# Second harmonic current from a depleted substrate

**Conventions.** A metal plate lies on oxide of thickness $t$ and permittivity $\varepsilon_{ox}$, above uniformly doped p-type silicon of permittivity $\varepsilon_s$ and net acceptor density $N$. The elementary charge is $q$. All charges, capacitances and currents are per area, with $C_{ox}=\varepsilon_{ox}/t$. The voltage $V$ is that of the plate relative to the neutral silicon, counted from flat band, so depletion means $V>0$. Harmonic amplitudes are peak values, and a harmonic ratio is a ratio of magnitudes.

**Premises.** The depletion layer has an abrupt edge, holds no mobile charge and follows the voltage without delay. Charge fixed in the oxide does not change with $V$.

## Comment 1. Where the voltage scale comes from

**Problem.** Derive $C=C_{ox}/\sqrt{1+V/V_0}$ and identify $V_0$. Show that the result agrees with two capacitors in series.

**Solution.** Let the depletion layer reach from the oxide at $x=0$ to $x=W$. Its charge density is $-qN$, and potential and field vanish at $x=W$. Poisson's equation then gives the potential
$$\varphi(x)=\frac{qN(W-x)^2}{2\varepsilon_s},\qquad \psi_s=\varphi(0)=\frac{qNW^2}{2\varepsilon_s}.$$

The plate carries the extra charge $Q=qNW$ relative to flat band. This charge adds a voltage $u=Q/C_{ox}$ across the oxide. Eliminating $W$ from the surface potential gives
$$\psi_s=\frac{Q^2}{2q\varepsilon_sN}=\frac{C_{ox}^2u^2}{2q\varepsilon_sN}=\frac{u^2}{4V_0},\qquad V_0=\frac{q\varepsilon_sN}{2C_{ox}^2}.$$

The applied voltage is the sum of the two drops:
$$V=u+\frac{u^2}{4V_0}.$$

Multiply by $4V_0$ and complete the square: $(u+2V_0)^2=4V_0(V_0+V)$. Since $W\ge 0$ requires $u\ge 0$, the positive root applies:
$$u=2V_0(s-1),\qquad s=\sqrt{1+V/V_0}.$$

The differential capacitance follows from $ds/dV=1/(2V_0s)$:
$$C=\frac{dQ}{dV}=C_{ox}\frac{du}{dV}=\frac{C_{ox}}{s}.$$

For the series form, use $W=C_{ox}u/(qN)$ and $q\varepsilon_sN=2V_0C_{ox}^2$. The depletion layer contributes
$$\frac{W}{\varepsilon_s}=\frac{u}{2V_0C_{ox}}=\frac{s-1}{C_{ox}}.$$
Adding $1/C_{ox}$ gives $s/C_{ox}=1/C$, as required.

## Comment 2. Which capacitance enters the current

**Problem.** Apply $V=V_b+A\cos\omega t$ with $0<A<V_b$. Find the ratio of second to first harmonic current to leading order in $A$. Then find the error made at $V_b\to0^+$, with $A/V_b\to0$, if the charge is taken to be $CV$.

**Solution.** The current is the time derivative of the charge:
$$i=\frac{dQ}{dt}=C(V)\frac{dV}{dt}.$$
There is no further term $V\,dC/dt$, because $C$ is the slope $dQ/dV$ and not the quotient $Q/V$.

Write $\theta=\omega t$ and let $C_b$ and $C_b'$ be the capacitance and its voltage derivative at $V_b$. To first order, $C=C_b+C_b'A\cos\theta$. Hence
$$i=-\omega AC_b\sin\theta-\omega A^2C_b'\sin\theta\cos\theta
=-\omega AC_b\sin\theta-\tfrac12\omega A^2C_b'\sin2\theta.$$

One factor $1/2$ comes from the product of sine and cosine. A second one comes from the square root in $C$:
$$\frac{C_b'}{C_b}=\frac{d\ln C}{dV}\bigg|_{V_b}=-\frac{1}{2(V_0+V_b)}.$$

Together they give
$$\boxed{\;r=\frac{|i_2|}{|i_1|}=\frac{A|C_b'|}{2C_b}=\frac{A}{4(V_0+V_b)}\;}$$

The frequency cancels, since both current amplitudes are proportional to $\omega$.

Now consider the mistaken charge $F=CV$. For any charge function, the same expansion gives the ratio $A|F''|/(2|F'|)$. The derivatives are
$$F'=C+C'V,\qquad F''=2C'+C''V.$$
At $V\to0$ they become $F'=C_{ox}$ and $F''=2C'=-C_{ox}/V_0$. The mistaken ratio is therefore $A/(2V_0)$, twice the correct $A/(4V_0)$.

## Comment 3. Small compared with what?

**Problem.** Find the dimensionless amplitude that controls the expansion, and the first correction to $r$.

**Solution.** Comment 1 gives $Q=2C_{ox}V_0(s-1)$. With $V=V_b+A\cos\theta$ this becomes
$$Q+2C_{ox}V_0=2C_{ox}\sqrt{V_0(V_0+V_b)}\,\sqrt{1+a\cos\theta},\qquad a=\frac{A}{V_0+V_b}.$$

The harmonic ratio thus depends on $a$ alone. The amplitude is to be compared with $V_0+V_b$, and the condition $A<V_b$ ensures $a<1$.

Expand the root:
$$\sqrt{1+y}=1+\frac y2-\frac{y^2}{8}+\frac{y^3}{16}-\frac{5y^4}{128}+\dots,\qquad y=a\cos\theta.$$

The coefficient of $\cos\theta$ in $\cos^3\theta$ is $3/4$. The coefficient of $\cos2\theta$ is $1/2$ in both $\cos^2\theta$ and $\cos^4\theta$. The charge harmonics, in units of the common prefactor, are therefore
$$Q_1=\frac a2\left(1+\frac{3a^2}{32}+\dots\right),\qquad
Q_2=-\frac{a^2}{16}\left(1+\frac{5a^2}{16}+\dots\right).$$

Differentiation in time multiplies the first harmonic by $\omega$ and the second by $2\omega$. The current ratio is
$$r=\frac{2|Q_2|}{|Q_1|}=\frac a4\left(1+\frac{7a^2}{32}+O(a^4)\right).$$

There is no correction of relative order $a$. Reversing the sign of $a$ is the same as shifting $\theta$ by $\pi$, which leaves the magnitudes of all harmonics unchanged.

## Comment 4. A sinusoidal current gives a different factor

**Problem.** Let the current be sinusoidal, so that $u=u_b+B\cos\theta$ with $0<B<u_b$. Find the ratio of second to first harmonic voltage, and compare it with $r$.

**Solution.** Insert $u$ into $V=u+u^2/(4V_0)$. The amplitudes of the two harmonics are
$$V_1=B\left(1+\frac{u_b}{2V_0}\right)=Bs_b,\qquad V_2=\frac{B^2}{8V_0},$$
where $s_b=\sqrt{1+V_b/V_0}$ and $V_b=u_b+u_b^2/(4V_0)$. Here $V_b$ is the voltage at the mean charge; the mean voltage is larger by $B^2/(8V_0)$.

With $B=V_1/s_b$ and $V_0s_b^2=V_0+V_b$,
$$\frac{V_2}{V_1}=\frac{V_1}{8V_0s_b^2}=\frac{V_1}{8(V_0+V_b)}.$$

At equal first harmonic voltage, this is half the current ratio found for a sinusoidal voltage. The missing factor 2 is the one that time differentiation gives to a second harmonic charge. Because $V$ is quadratic in $u$, no third or higher voltage harmonic arises in this model.

A harmonic ratio therefore has to name its drive. The boxed result needs a voltage across oxide and depletion layer that has no component at $2\omega$.

## Comment 5. The neutral silicon takes part of the voltage

**Problem.** A uniform column of neutral silicon, with resistivity $\rho$ and length $d$, connects the depletion edge to an ohmic contact. The source holds the total voltage at $V_b+A_s\cos\omega t$. Find the current ratio to leading order in $A_s$.

**Solution.** Treat the column as a fixed resistance per area $R=\rho d$, and define $x=\omega RC_b$. A signal is the real part of its phasor times $e^{j\omega t}$ or $e^{2j\omega t}$. Let $v_1$ and $v_2$ be the phasors of the voltage across oxide and depletion layer.

At $\omega$ the linear circuit gives
$$v_1=\frac{A_s}{1+jx},\qquad I_1=j\omega C_bv_1.$$

To second order, the charge deviation is $C_bv+\tfrac12C_b'v^2$. The square of the first harmonic has the $2\omega$ phasor $v_1^2/2$. Thus
$$I_2=2j\omega\left(C_bv_2+\tfrac14C_b'v_1^2\right).$$

The source has no component at $2\omega$, so $v_2=-RI_2$. Substitution gives
$$I_2=\frac{j\omega C_b'v_1^2}{2(1+2jx)}.$$

Divide by $I_1$ and insert $|v_1|=A_s/\sqrt{1+x^2}$:
$$\frac{|I_2|}{|I_1|}=\frac{A_s}{4(V_0+V_b)}\,\frac{1}{\sqrt{(1+x^2)(1+4x^2)}}.$$

The first root describes the loss of drive voltage at $\omega$. The second describes the resistance that the harmonic current meets at $2\omega$. For $x\to0$ the boxed result returns with $A=A_s$.

**What the fixed resistance omits.** In neutral silicon, displacement and conduction current densities at $2\omega$ stand in the ratio $2\omega\rho\varepsilon_s$. The moving depletion edge also changes the column length. For a charge deviation $B_Q\cos\theta$, the edge moves by $B_Q\cos\theta/(qN)$. The resulting $2\omega$ voltage in the column has amplitude $\rho\omega B_Q^2/(2qN)$. The depletion layer's own $2\omega$ voltage has amplitude $B_Q^2/(4q\varepsilon_sN)$. Their ratio is again $2\omega\rho\varepsilon_s$. The premise for both omissions is therefore $2\omega\rho\varepsilon_s\ll1$.

## Comment 6. A larger ratio need not mean a larger current

**Problem.** Keep $C_{ox}$, $V_b$, $A$ and $\omega$ fixed and vary $N$, with the voltage $A$ held across oxide and depletion layer. Find the $V_0$ at which the leading second harmonic current is largest, and the surface potential there.

**Solution.** Multiply $r$ by the first harmonic current $\omega C_bA$:
$$|i_2|=\frac{\omega C_{ox}A^2}{4}\,\frac{V_0^{1/2}}{(V_0+V_b)^{3/2}}.$$

Its logarithmic derivative vanishes when
$$\frac{1}{2V_0}=\frac{3}{2(V_0+V_b)},\qquad\text{so}\qquad V_0=\frac{V_b}{2}.$$

The derivative is positive below this value and negative above it, so this is the maximum. The ratio $r$, in contrast, keeps rising as $V_0$ falls. Below $V_b/2$ the first harmonic current falls faster than $r$ rises.

The multiplication of $r$ by the first harmonic current is plotted against $V_0/V_b$ to leading order in $A$, with $C_{ox}$, $V_b$, $A$ and $\omega$ fixed. The ratio $r$ is in units of $A/(4V_b)$, $|i_1|$ in units of $\omega C_{ox}A$, and $|i_2|$ in units of the product of these two. Towards small $V_0$ the ratio levels off while the first harmonic current goes to zero, so their product peaks at the marked $V_0=V_b/2$ and then falls.

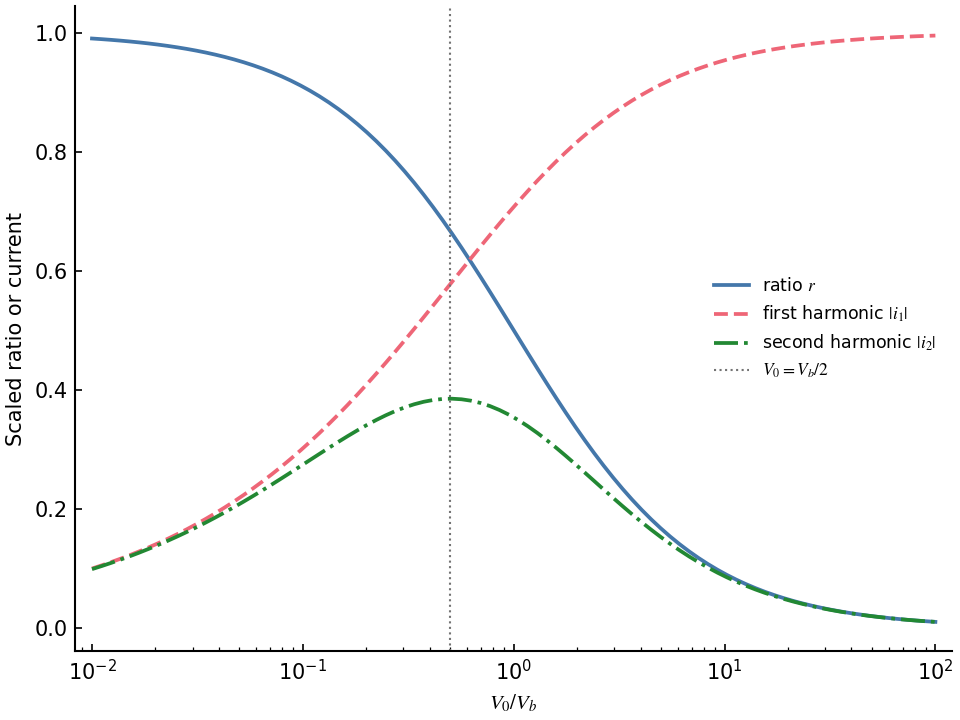

At the maximum $s_b=\sqrt3$. The surface potential is $\psi_s=V_0(s_b-1)^2=(2-\sqrt3)V_b$. The maximum belongs to the depletion model, so this surface potential must still be compatible with a negligible electron charge.

## Comment 7. Is the substrate depleted at the chosen bias?

**Problem.** Take 1 µm of oxide on 10 Ω cm p-type silicon at 300 K and 900 MHz. The bias is $V_b=$ 4 V from flat band and the amplitude is $A=$ 0.5 V. Find $V_0$ and test the premises of depletion and resistive neutral silicon.

**Solution.** The compiled relative permittivity of silicon is 11.7 (300 K, Ioffe Institute). The model further uses an assumed oxide relative permittivity of 3.9, an assumed hole mobility $\mu=$ 450 cm²/(V s) and an assumed intrinsic density $n_i=$ 10¹⁰ cm⁻³. The numerical results below are those of this model.

With ionised acceptors and conduction by holes, $N=1/(q\mu\rho)$. This gives $N=$ 1.39 × 10¹⁵ cm⁻³. The oxide capacitance is 3.45 nF/cm². Inserting $N$ into $V_0$ cancels the elementary charge:
$$V_0=\frac{\varepsilon_st^2}{2\mu\rho\,\varepsilon_{ox}^2}.$$
The result is $V_0=$ 9.65 V. At the bias point the depletion width is 0.568 µm and the surface potential is 0.346 V.

For the electrons, assume equilibrium and Boltzmann statistics. Their density at the surface, relative to the doping, is
$$\frac{n_s}{N}=\left(\frac{n_i}{N}\right)^2e^{q\psi_s/k_BT}.$$
The electron density falls from the surface into the silicon, since the potential does. The electron charge within the depletion layer is thus below $qn_sW$, which is the fraction $n_s/N$ of the depletion charge $qNW$. At a static voltage $V_b+A$, the top of the swing, $\psi_s=$ 0.429 V and $n_s/N=$ 8.4 × 10⁻⁴. This is below one hundredth, so the electron charge can be left out. At the bottom of the swing $V_b-A$ is positive, on the depletion side of flat band.

For the neutral silicon, $2\omega\rho\varepsilon_s=$ 0.117. This is the relative size of the two effects omitted in Comment 5.

The current maximum of Comment 6 would need $V_0=V_b/2$, reached by lower doping. At this bias its surface potential would be 1.07 V, and the formula for $n_s/N$ then gives a value above one. With electrons in equilibrium, the depletion premise fails before that maximum is reached.

## Comment 8. The harmonic at 900 MHz

**Problem.** For the capacitor of Comment 7, find the harmonic currents when $A$ lies across oxide and depletion layer. Then let the same amplitude drive the whole structure through neutral columns of length 10 µm and 100 µm.

**Solution.** The capacitance at the bias point is $C_b=$ 2.90 nF/cm². The boxed result gives
$$r=\frac{A}{4(V_0+V_b)}.$$
Its value is 0.00916, or −40.8 dB relative to the first harmonic. The first harmonic current density is $\omega C_bA=$ 8.21 A/cm². The second harmonic is 75.2 mA/cm².

The dimensionless amplitude is $a=$ 0.0366. The first correction $7a^2/32$ changes $r$ by the relative amount 2.9 × 10⁻⁴.

With a neutral column, $x=\omega\rho dC_b$ and the formula of Comment 5 apply, with $A_s=A$:

| Column length $d$ (µm) | $x$ | Current ratio | Level (dB) |
|---|---|---|---|
| 0 | 0 | 0.00916 | −40.8 |
| 10 | 0.164 | 0.00858 | −41.3 |
| 100 | 1.64 | 0.00139 | −57.2 |

The first row is the result for a voltage held directly across oxide and depletion layer. The other rows show how the same source amplitude produces a smaller current ratio when neutral silicon lies in the path.